Infinite pressure in the third-order Birch equation: a model of diamond with K₀′ < 4

PROBLEM

A model of diamond obeys the third-order Birch equation of state at fixed temperature:

P = (3K₀/2)(x⁷ − x⁵)[1 − b(x² − 1)]
x = (V₀/V)^(1/3), b = (3/4)(4 − K₀′)

Here P is pressure, V volume, K = −V(∂P/∂V)_T the bulk modulus and K′ = (∂K/∂P)_T. The subscript 0 marks the uncompressed state x = 1, where P = 0. The assumed parameters are K₀ = 440 GPa and K₀′ = 3.6.

(a) Suppose that K′ tends to a finite K∞′ as P → ∞. Find the limits of K/P and d ln P/d ln(1/V).
(b) For which K₀′ does the third-order form have a K∞′, and what is it?
(c) Find the highest pressure that the model reaches on compression, and V/V₀ there.
(d) Find K∞′ for the Vinet form with the same K₀ and K₀′:

P = 3K₀ x²(1 − 1/x) exp[η(1 − 1/x)], η = (3/2)(K₀′ − 1)

SOLUTION

(a) Since P → ∞, L'Hôpital's rule gives lim K/P = lim dK/dP = K∞′. Because d ln(1/V) = −dV/V, the definition of K reads K = dP/d ln(1/V). Dividing by P gives d ln P/d ln(1/V) = K/P, so this slope also tends to K∞′.

(b) Expand the pressure, and use d ln(1/V) = 3 dx/x, so that K = (x/3) dP/dx:

P = (3K₀/2)[−b x⁹ + (1 + 2b)x⁷ − (1 + b)x⁵]
K = (K₀/2)[−9b x⁹ + 7(1 + 2b)x⁷ − 5(1 + b)x⁵]

If x^m is the leading power of P, the leading term of K is m/3 times that of P, and dK/dP → m/3 as x → ∞.

• K₀′ > 4: b < 0, P → +∞, K∞′ = 9/3 = 3.
• K₀′ = 4: b = 0, the form reduces to second order, K∞′ = 7/3.
• K₀′ < 4: b > 0, P → −∞. The ratio K/P still tends to 3, but this is no infinite-pressure limit, and K∞′ does not exist.

(c) The model has b = 0.3, so its pressure has a maximum. With y = x², K = 0 requires

9b y² − 7(1 + 2b)y + 5(1 + b) = 0.

The left side is −2 at y = 1 and opens upward, so exactly one root exceeds 1:

y_m = [7(1 + 2b) + √(49 + 16b + 16b²)]/(18b) = 3.45

K is positive from y = 1 up to y_m and negative beyond, so P peaks there. Then x_m = √y_m = 1.86 and

V/V₀ = x_m⁻³ = 0.156
P_m = (3 × 440 GPa/2)(x_m⁷ − x_m⁵)[1 − b(x_m² − 1)] = 9470 GPa.

(d) Differentiating ln P gives

K/P = g(x) = (1/3)[2 + 1/(x − 1) + η/x].

Here η = 3.9 is positive, so g > 0 for x > 1 and P rises without bound. From K = gP,

K′ = g + (x/3)(dg/dx)/g → 2/3.

Thus K∞′ = 2/3. At x_m this form gives P = 1.27 × 10⁴ GPa and K/P = 1.76, where the Birch form has K/P = 0.

Does the pressure keep rising as the model is compressed? The plot shows P against x for both forms, with K₀ = 440 GPa and K₀′ = 3.6. The Birch pressure peaks at x_m = 1.86 and then falls steeply, while the Vinet pressure rises throughout.

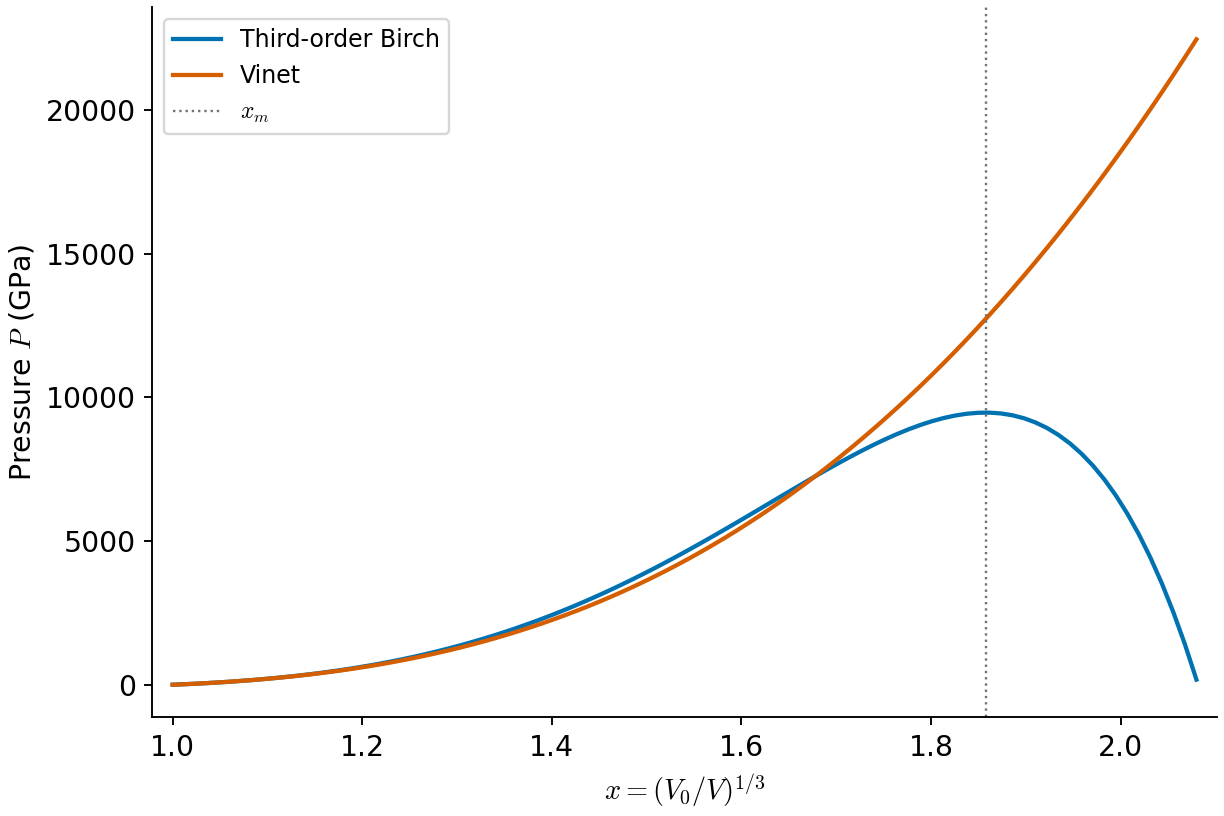

ANSWER

With K₀′ = 3.6, the third-order Birch model has no K∞′: its pressure peaks at 9470 GPa, at V/V₀ = 0.156. The Vinet model with the same parameters has K∞′ = 2/3.